\section*{Worked problem: where a cooling trichlorosilane exhaust freezes}

\subsection*{Statement}

A dilute exhaust gas carries silicon as SiHCl$_3$ and SiCl$_2$, linked by one reversible gas reaction,
\begin{equation}
\mathrm{SiHCl_3 \rightleftharpoons SiCl_2 + HCl}.
\end{equation}
HCl is in large excess, so its partial pressure stays fixed, as does the total pressure. No silicon is deposited. The gas cools from $T_0=1400\ \mathrm{K}$ to $300\ \mathrm{K}$ at the constant rate $q=-dT/dt=1000\ \mathrm{K\,s^{-1}}$.

Let $x$ be the fraction of the silicon present as SiCl$_2$. The model has these assumed parameters:
\begin{itemize}
\item The relaxation rate is $k=k_0e^{-E/RT}$, with assumed $k_0=10^{8}\ \mathrm{s^{-1}}$ and $E=120\ \mathrm{kJ\,mol^{-1}}$.
\item The reaction enthalpy is assumed constant, $\Delta H=240\ \mathrm{kJ\,mol^{-1}}$.
\item At $T_0$ the gas is assumed to be at equilibrium with $x=1/2$.
\end{itemize}

Find (a) the freeze-out temperature $T_f$, (b) the SiCl$_2$ fraction leaving the cooler, and (c) the value of $T_f$ when $q$ is raised to $10000\ \mathrm{K\,s^{-1}}$.

\subsection*{Step 1: one rate for the approach to equilibrium}

Let $k_d$ be the decomposition rate constant and $k_r$ the recombination rate constant, with the fixed HCl content included in $k_r$. Then
\begin{equation}
\frac{dx}{dt}=k_d(1-x)-k_r x=-k\,(x-x_{\mathrm{eq}}),\qquad k=k_d+k_r,\quad x_{\mathrm{eq}}=\frac{k_d}{k}.
\end{equation}
With HCl pressure fixed, the van 't Hoff equation gives
\begin{equation}
\frac{x_{\mathrm{eq}}}{1-x_{\mathrm{eq}}}=\exp\!\left[-\frac{\Delta H}{R}\left(\frac1T-\frac1{T_0}\right)\right].
\end{equation}

\textbf{Predict.} The gas is at temperature $T$ and still cooling. Which single dimensionless quantity tells how much relaxation remains?

It is the integral of $k$ over the remaining time. Since $dt=-dT/q$,
\begin{equation}
u(T)=\frac1q\int_0^T k(T')\,dT'.
\end{equation}
The lower limit is set to zero for convenience. The part below $300\ \mathrm{K}$ contributes $7.7 \times 10^{-16}$ to $u$. Because $|x-x_{\mathrm{eq}}|\le 1$, it can change $x$ by no more than that amount.

\subsection*{Step 2: evaluate the remaining integral}

Write $\theta=E/R=1.443 \times 10^{4}\ \mathrm{K}$. Integration by parts gives
\begin{equation}
\int_0^T e^{-\theta/T'}dT'=\frac{T^2}{\theta}e^{-\theta/T}-\int_0^T\frac{2T'}{\theta}e^{-\theta/T'}dT'.
\end{equation}
The last integral lies between zero and $2T/\theta$ times the integral on the left. Therefore
\begin{equation}
\frac{1}{1+2RT/E}\,\frac{k(T)RT^2}{Eq}\le u(T)\le\frac{k(T)RT^2}{Eq}.
\end{equation}
For $E/RT\gg1$ the two bounds merge.

\textbf{Predict.} Freeze-out is placed where one unit of relaxation remains. What equation follows for $T_f$?

Setting the leading form of $u$ to one gives
\begin{equation}
\boxed{k(T_f)=\frac{Eq}{RT_f^2}}
\end{equation}
Both sides have the unit $\mathrm{s^{-1}}$, because $E/R$ is in K, $q$ in $\mathrm{K\,s^{-1}}$ and $T_f^2$ in $\mathrm{K^2}$.

\subsection*{Step 3: solve for $T_f$}

Taking the logarithm puts the condition in a form suited to iteration:
\begin{equation}
\frac1{T_f}=\frac RE\,\ln\frac{k_0RT_f^2}{Eq}.
\end{equation}
Insert $T_0$ on the right, compute a new temperature, and insert that in turn:

\begin{center}
\begin{tabular}{cc}
Pass & $T$ (K)\\ \hline
1 & $878.7$\\
2 & $931.6$\\
3 & $924.6$\\
4 & $925.5$\\
5 & $925.4$
\end{tabular}
\end{center}

The root is $T_f=925.4\ \mathrm{K}$. There
\begin{equation}
k(T_f)=\frac{(1.443 \times 10^{4}\ \mathrm{K})(1000\ \mathrm{K\,s^{-1}})}{(925.4\ \mathrm{K})^2}=16.9\ \mathrm{s^{-1}}.
\end{equation}
The premise can now be checked: $E/RT_f=15.6$. Numerical integration gives $u(T_f)=0.892$, between the bounds $0.886$ and 1 of Step 2.

\subsection*{Step 4: find the frozen composition}

Use $u$ as a clock that runs down to zero. Since $du/dt=-k$, the rate equation becomes $dx/du=x-x_{\mathrm{eq}}$. Multiplying by $e^{-u}$ and integrating from $u=0$ to $U=u(T_0)$ gives
\begin{equation}
x_{\mathrm{out}}=\frac12e^{-U}+\int_0^U x_{\mathrm{eq}}\,e^{-u}\,du .
\end{equation}
Here $U=384$, so the initial composition enters with the weight $e^{-U}=2.6 \times 10^{-167}$. The outlet composition is an average of equilibrium compositions, weighted by $e^{-u}$.

Near $T_f$, to leading order in $RT_f/E$, $d\ln u/dT=E/RT_f^2$. A change of $u$ by a factor $e$ thus corresponds to $RT_f^2/E=59\ \mathrm{K}$. This sets the width of the freeze-out window. The first estimate is equilibrium at $T_f$:
\begin{equation}
x_{\mathrm{out}}\approx x_{\mathrm{eq}}(T_f)=2.56 \times 10^{-5}.
\end{equation}

\textbf{Predict.} In this model $\Delta H=2E$. Will the average over the window lie above or below this estimate?

For $x_{\mathrm{eq}}\ll1$, the equilibrium fraction varies as $e^{-\Delta H/RT}$, while $u$ varies as $e^{-E/RT}$ to leading order. Hence $x_{\mathrm{eq}}\approx x_{\mathrm{eq}}(T_f)\,u^2$ across the window, and
\begin{equation}
x_{\mathrm{out}}\approx x_{\mathrm{eq}}(T_f)\int_0^\infty u^2e^{-u}\,du=2\,x_{\mathrm{eq}}(T_f)=5.11 \times 10^{-5}.
\end{equation}
The average lies above the first estimate. Numerical evaluation of the full weighted integral gives $x_{\mathrm{out}}=5.15 \times 10^{-5}$.

In terms of temperature the correction is modest: $x_{\mathrm{out}}$ is the equilibrium fraction at $946.6\ \mathrm{K}$, which is $21\ \mathrm{K}$ above $T_f$ and within one window width of it.

\subsection*{Step 5: cool ten times faster}

\textbf{Predict.} Does a tenfold rise in $q$ shift $T_f$ by a factor of ten?

Differentiate the logarithmic form, keeping the $T_f^2$ inside the logarithm:
\begin{equation}
\frac{d(1/T_f)}{d\ln q}=-\frac{R}{E+2RT_f}.
\end{equation}
Thus $1/T_f$ responds to the logarithm of $q$. Solving the boxed equation again with $q=10000\ \mathrm{K\,s^{-1}}$ gives $T_f=1063\ \mathrm{K}$, a rise of $138\ \mathrm{K}$. Faster cooling freezes the gas at a higher temperature, where more SiCl$_2$ is present at equilibrium.

Over which temperatures is the outlet composition decided at each cooling rate? The plot shows the weight per kelvin, $e^{-u}\,du/dT$, with which the equilibrium composition at $T$ enters $x_{\mathrm{out}}$, for $q=1000$ and $10000\ \mathrm{K\,s^{-1}}$ with $k_0=10^{8}\ \mathrm{s^{-1}}$ and $E=120\ \mathrm{kJ\,mol^{-1}}$ held fixed. Each curve peaks at its own $T_f$, and faster cooling moves the freeze-out window to higher temperature and broadens it.

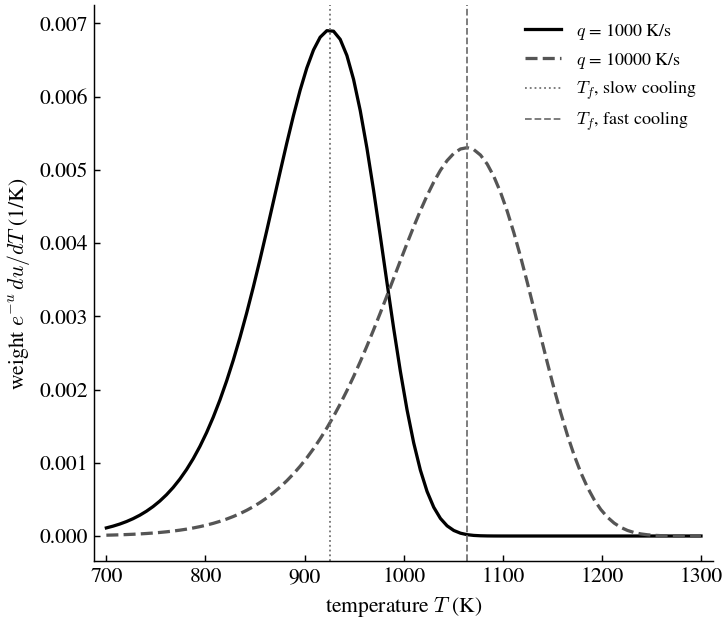

\subsection*{Answers for the model exhaust}

\begin{itemize}
\item[(a)] $T_f=925.4\ \mathrm{K}$.
\item[(b)] Equilibrium at $T_f$ gives $x=2.56 \times 10^{-5}$; averaging over the freeze-out window gives $x_{\mathrm{out}}=5.15 \times 10^{-5}$.
\item[(c)] With tenfold faster cooling, $T_f=1063\ \mathrm{K}$.
\end{itemize}